# Dipole barrier of the infinite-wall jellium surface: margin comments

**The result.** Non-interacting electrons of bulk Fermi wave number $k_F$ fill the half-space $z>0$ behind an impenetrable plane wall at $z=0$. A uniform, immobile positive background neutralises them and begins at $z=d$. Then

$$d=\frac{3\pi}{8k_F},\qquad D=\frac{e^2k_F}{3\pi^2\varepsilon_0}\left(\frac34-\frac{9\pi^2}{128}\right).$$

**Conventions.** SI units are used, $e>0$ is the elementary charge, and the temperature is zero. Each orbital holds two electrons, one per spin. The step $D$ is the electrostatic potential energy of an electron in the vacuum minus that deep in the metal, so a positive $D$ holds electrons back. The bulk density is $n_0=k_F^3/(3\pi^2)$.

**What "non-interacting" means here.** The orbitals are those of free particles behind a wall. Their charge and the background charge are then put into Poisson's equation, and the resulting potential is not returned to the Schrödinger equation.

## First derivation: half-space density and its moments

**Comment 1: how many electrons share one normal wave number.** The wall makes the normal factor of each orbital proportional to $\sin kz$ with $k>0$. For a given $k$, the parallel wave vectors fill a disc of radius $\sqrt{k_F^2-k^2}$. With two spins, the number of electrons per area is

$$N(k)=2\,\frac{\pi(k_F^2-k^2)}{(2\pi)^2}=\frac{k_F^2-k^2}{2\pi}.$$

Normal states have spacing $\pi/L$ in a box of length $L$, and each has the density $(2/L)\sin^2kz$. As $L\to\infty$ the sum becomes

$$n(z)=\frac1{2\pi^2}\int_0^{k_F}(k_F^2-k^2)\,(1-\cos2kz)\,dk .$$

**Comment 2: the profile.** The term 1 in the bracket gives $n_0$. Integrating the cosine term by parts twice, with $u=2k_Fz$, gives

$$n(z)=n_0\,[1-g(u)],\qquad g(u)=\frac{3(\sin u-u\cos u)}{u^3}.$$

Since $g(0)=1$, the density vanishes at the wall. The function $g$ is the relative electron deficit.

**Comment 3: the background edge cannot sit at the wall.** Neutrality requires the missing electrons to equal the missing background:

$$\int_0^\infty[n_0-n(z)]\,dz=n_0d .$$

To find the integral of $g$, differentiate $(\sin u-u\cos u)/u^2$:

$$\frac{d}{du}\frac{\sin u-u\cos u}{u^2}=\frac{\sin u}{u}-\frac{2(\sin u-u\cos u)}{u^3}.$$

The function being differentiated vanishes at both ends of $0<u<\infty$. Therefore

$$\int_0^\infty g\,du=\frac32\int_0^\infty\frac{\sin u}{u}\,du=\frac{3\pi}{4},\qquad d=\frac1{2k_F}\,\frac{3\pi}4=\frac{3\pi}{8k_F}.$$

A background starting at $z=0$ would leave an uncompensated positive charge $en_0d=ek_F^2/(8\pi)$ per area. The potential could then not be level on both sides of the surface.

The scaled distance $k_Fz$ runs from the wall into the metal in the plot of $n/n_0$, which is the same for every $k_F$; the vertical line marks the background edge at $k_Fd=$ 1.18. Electrons already occupy the strip in front of this edge, and at the edge their density is 0.456 of the bulk value. Farther in, it overshoots $n_0$ and settles toward it in decaying oscillations.

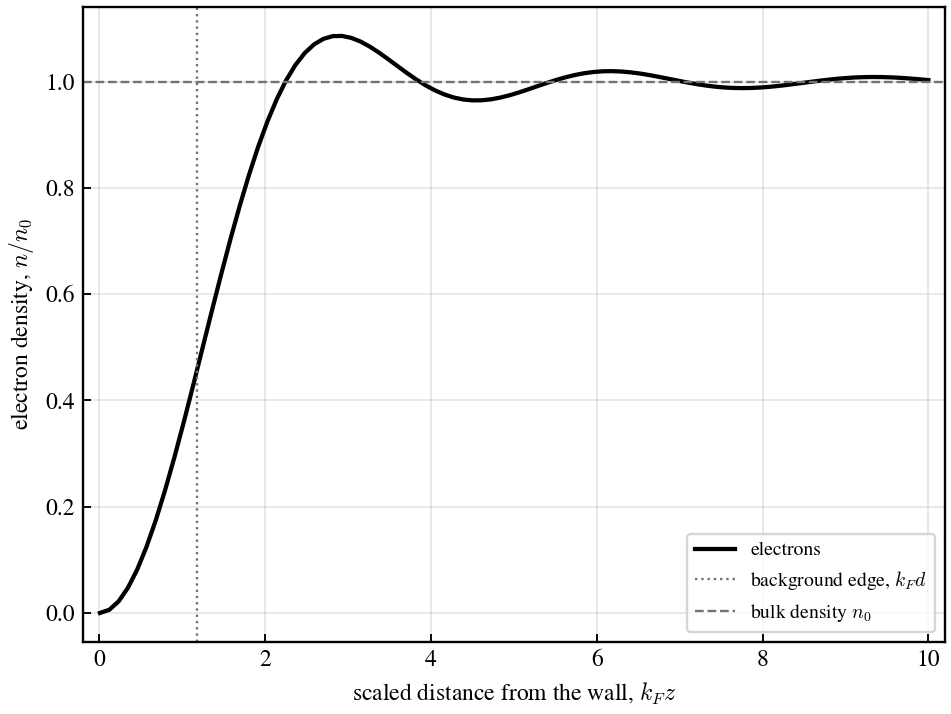

**Comment 4: from Poisson's equation to a first moment.** Let $U(z)$ be the electrostatic potential energy of an electron and $n_+(z)$ the background density. Poisson's equation reads

$$U''(z)=\frac{e^2}{\varepsilon_0}\,[n_+(z)-n(z)].$$

The field vanishes in the vacuum, and by neutrality it vanishes deep inside. Integration by parts gives

$$\int_{-\infty}^{\infty}zU''\,dz=\big[zU'\big]_{-\infty}^{\infty}-\big[U\big]_{-\infty}^{\infty}=D,$$

provided that $zU'\to0$. Hence

$$D=\frac{e^2}{\varepsilon_0}\int_0^\infty z\,[n_+(z)-n(z)]\,dz .$$

**Comment 5: the boundary term does vanish.** At large $u$, $g$ behaves as $-3\cos u/u^2$. The charge still missing beyond $u$ is therefore proportional to $\sin u/u^2$ at leading order. Gauss's law makes $U'$ proportional to this charge, so $zU'$ falls as $1/z$. The moment integral converges through its oscillations, and its upper limit is taken to infinity after integration.

**Comment 6: the two pieces of the moment.** Write $n_+-n=(n_0-n)-(n_0-n_+)$. The first piece is the electron deficit. Because $ug=-3\,d(\sin u/u)/du$,

$$\int_0^\infty z(n_0-n)\,dz=\frac{n_0}{4k_F^2}\int_0^\infty ug\,du=\frac{3n_0}{4k_F^2}.$$

The second piece is the background missing between $0$ and $d$:

$$\int_0^d zn_0\,dz=\frac{n_0d^2}{2}=\frac{9\pi^2n_0}{128k_F^2}.$$

Subtraction and $n_0=k_F^3/(3\pi^2)$ give

$$D=\frac{e^2n_0}{\varepsilon_0k_F^2}\left(\frac34-\frac{9\pi^2}{128}\right)=\frac{e^2k_F}{3\pi^2\varepsilon_0}\left(\frac34-\frac{9\pi^2}{128}\right).$$

**Comment 7: the sign.** The bracket is positive because $\pi^2<32/3$. Its value is 0.05604, the difference between 3/4 and 0.6940. Electrons occupy the strip $0<z<d$, where there is no background. The surface is thus negative on its vacuum side, and an electron leaving the metal climbs the step.

## Second derivation: mid-plane potential of a finite slab

This route keeps discrete subbands and uses sums over them. It needs neither the half-space profile nor its moments.

**Comment 8: the slab.** Put walls at $y=\pm L/2$ and choose $k_FL/\pi=M$ with $M$ an even integer. The normal wave numbers are $k_j=j\pi/L$, and the occupation per area is

$$N_j=\frac{k_F^2-k_j^2}{2\pi}=\frac{\pi(M^2-j^2)}{2L^2},\qquad j=1,\dots,M .$$

The subband $j=M$ is empty because its bottom lies at the Fermi level. The total is

$$N=\sum_{j=1}^{M}N_j=\frac{\pi(4M^3-3M^2-M)}{12L^2}.$$

**Comment 9: which background density belongs to the slab.** With $\theta=\pi(y+L/2)/L$, the electron density is

$$n(y)=\frac1L\sum_{j=1}^{M}N_j(1-\cos2j\theta).$$

Extend the cosine sum to $-M\le j\le M$. This introduces the formal term $N_0=k_F^2/(2\pi)$, although no orbital has $j=0$. The result is

$$n=n_b-\frac{\pi}{4L^3}\,C(\theta),\qquad n_b=\frac{N+N_0/2}{L}=\frac{\pi(4M^3-M)}{12L^3},$$

$$C(\theta)=\sum_{j=-M}^{M}(M^2-j^2)\cos2j\theta=\frac{\tfrac12\sin(2M\theta)\cot\theta-M\cos(2M\theta)}{\sin^2\theta}.$$

At a fixed fraction of the thickness, $C$ is an oscillation whose amplitude grows as $M$. The corresponding density falls as $1/L^2$ at fixed $k_F$. The uniform part is $n_b$, so the background is given this density.

**Comment 10: the edge again.** The background has width $L-2d_L$ and must hold $N$ charges per area. Thus $n_b(L-2d_L)=N=n_bL-N_0/2$, which gives

$$n_bd_L=\frac{N_0}{4}=\frac{k_F^2}{8\pi},\qquad 2d_L=\frac{3ML}{4M^2-1}.$$

As $L\to\infty$ at fixed $k_F$, $n_b\to n_0$ and $d_L\to3\pi/(8k_F)$. The missing charge at the two walls together is half of the absent $j=0$ term.

**Comment 11: the depth at the mid-plane.** The slab is neutral and symmetric, so both $U$ and $U'$ can be set to zero outside it. Integrating $yU''$ over $y>0$ gives $U(0)$. The depth is therefore

$$D_L=-U(0)=\frac{e^2}{2\varepsilon_0}\int_{-\infty}^{\infty}|y|\,[n(y)-n_+(y)]\,dy .$$

The mid-plane represents the bulk as $L\to\infty$. The field is zero there by symmetry. Integrating the residual oscillating charge once from the mid-plane gives a field of order $1/L^2$ at any fixed fraction of the thickness. Over a distance below $L$, this changes $U$ by at most an amount of order $1/L$, which tends to zero.

**Comment 12: the moment of one subband.** Direct integration over $(2/L)\sin^2j\theta$ gives

$$\langle|y|\rangle_j=\frac L4-\frac{L\,[1-(-1)^j]}{2\pi^2j^2}.$$

Even subbands have the mean $L/4$, and odd ones lie lower by $L/(\pi^2j^2)$. The background has the mean distance $(L-2d_L)/4$. Since both carry $N$ charges per area,

$$\int|y|(n-n_+)\,dy=\frac{Nd_L}{2}-\sum_{j\ \mathrm{odd}}\frac{N_jL}{\pi^2j^2}.$$

**Comment 13: two large terms cancel.** From $N=n_b(L-2d_L)$ and $n_bd_L=k_F^2/(8\pi)$,

$$\frac{Nd_L}{2}=\frac{k_F^2}{16\pi}(L-2d_L)\;\longrightarrow\;\frac{k_F^2L}{16\pi}-\frac{3k_F}{64},$$

where the arrow drops terms that vanish as $L\to\infty$. Define $S_M$ as the sum of $1/j^2$ over odd $j<M$. There are $M/2$ such subbands, so

$$\sum_{j\ \mathrm{odd}}\frac{N_jL}{\pi^2j^2}=\frac{k_F^2L}{2\pi^3}\,S_M-\frac{M}{4\pi L}.$$

The infinite sum over odd $j$ is $\pi^2/8$. For its tail, note that

$$\frac1{j^2-1}=\frac12\left(\frac1{j-1}-\frac1{j+1}\right).$$

Summed over odd $j>M$, this telescopes to $1/(2M)$. Replacing $j^2-1$ by $j^2$ changes the sum by order $1/M^3$. Hence $S_M=\pi^2/8-1/(2M)+O(M^{-3})$. With $M/L=k_F/\pi$, the subband sum tends to

$$\frac{k_F^2L}{16\pi}-\frac{k_F}{4\pi^2}-\frac{k_F}{4\pi^2}=\frac{k_F^2L}{16\pi}-\frac{k_F}{2\pi^2}.$$

The terms proportional to $L$ cancel, leaving

$$D=\frac{e^2k_F}{2\varepsilon_0}\left(\frac1{2\pi^2}-\frac3{64}\right)=\frac{e^2k_F}{3\pi^2\varepsilon_0}\left(\frac34-\frac{9\pi^2}{128}\right).$$

**Comment 14: the finite slab before the limit.** Write $D_L=e^2k_FB_M/(3\pi^2\varepsilon_0)$. The formulas above give

$$B_M=\frac{3\pi^2}{2}\left[\frac M{16}-\frac{3M^2}{16(4M^2-1)}-\frac{MS_M}{2\pi^2}+\frac1{4\pi^2}\right].$$

| $M$ | $B_M$ |
|---|---|
| 10 | 0.05307 |
| 20 | 0.05530 |
| 40 | 0.05586 |
| $\infty$ | 0.05604 |

The three finite values rise toward the limit.

**Comment 15: a small density error that survives the limit.** Suppose the slab background had density $n_0$ instead of $n_b$, with its width adjusted to keep neutrality. The densities differ by $n_0-n_b=n_0/(4M^2)$, which tends to zero. The background width, however, shrinks by an amount approaching $L/(4M^2)$, and the mid-plane depth increases by

$$\frac{e^2}{2\varepsilon_0}\,\frac{n_0L}{4}\,\frac{L}{4M^2}=\frac{e^2n_0L^2}{32\varepsilon_0M^2}=\frac{e^2k_F}{96\varepsilon_0}.$$

This adds $\pi^2/32$, or 0.3084, to the bracket, more than the whole correct value. The cause is a weak net charge spread through a thickness that grows without bound.

## A nitride gate metal in numbers

**Comment 16: the model.** Treat TiN as a rock-salt model metal with one free electron per formula unit. The cubic cell holds four formula units, and its edge is assumed to be $a=$ 0.42 nm. Then $n_0=4/a^3$ and $k_F=(12\pi^2)^{1/3}/a$.

| Quantity of the model | Value |
|---|---|
| Electron density $n_0$ | 5.40 × 10²² cm⁻³ |
| Fermi wave number $k_F$ | 11.7 nm⁻¹ |
| Background edge $d$ | 0.101 nm |
| Dipole step $D$ | 0.400 eV |

These values belong to the model, since they rest on the assumed edge and electron count.

**Comment 17: scaling.** The step grows linearly with $k_F$, hence as $n_0^{1/3}$. At a fixed number of electrons per cell it varies as $1/a$. The electron mass does not appear: with an isotropic parabolic band, the density fixes $k_F$, and the wall fixes the orbitals.

## What each route assumes

**Both routes** assume a flat impenetrable wall, independent electrons in an isotropic parabolic band, double spin occupation, zero temperature, a uniform rigid background, and Poisson's equation with $\varepsilon_0$. Neither returns the electrostatic potential to the orbitals. Their agreement checks the mathematics that follows from these premises, not the premises themselves.

**The half-space route** further assumes a continuous range of normal wave numbers from the start. It fixes the edge by global neutrality and takes the upper limit of the moment integral to infinity after integration. Comment 5 supplies the vanishing boundary term.

**The slab route** further assumes two identical walls, an even integer $M=k_FL/\pi$, and a background equal to the uniform part of the slab's electron density. It takes $L\to\infty$ at fixed $k_F$ after the terms proportional to $L$ have cancelled, and it identifies the mid-plane with the bulk by the estimate in Comment 11.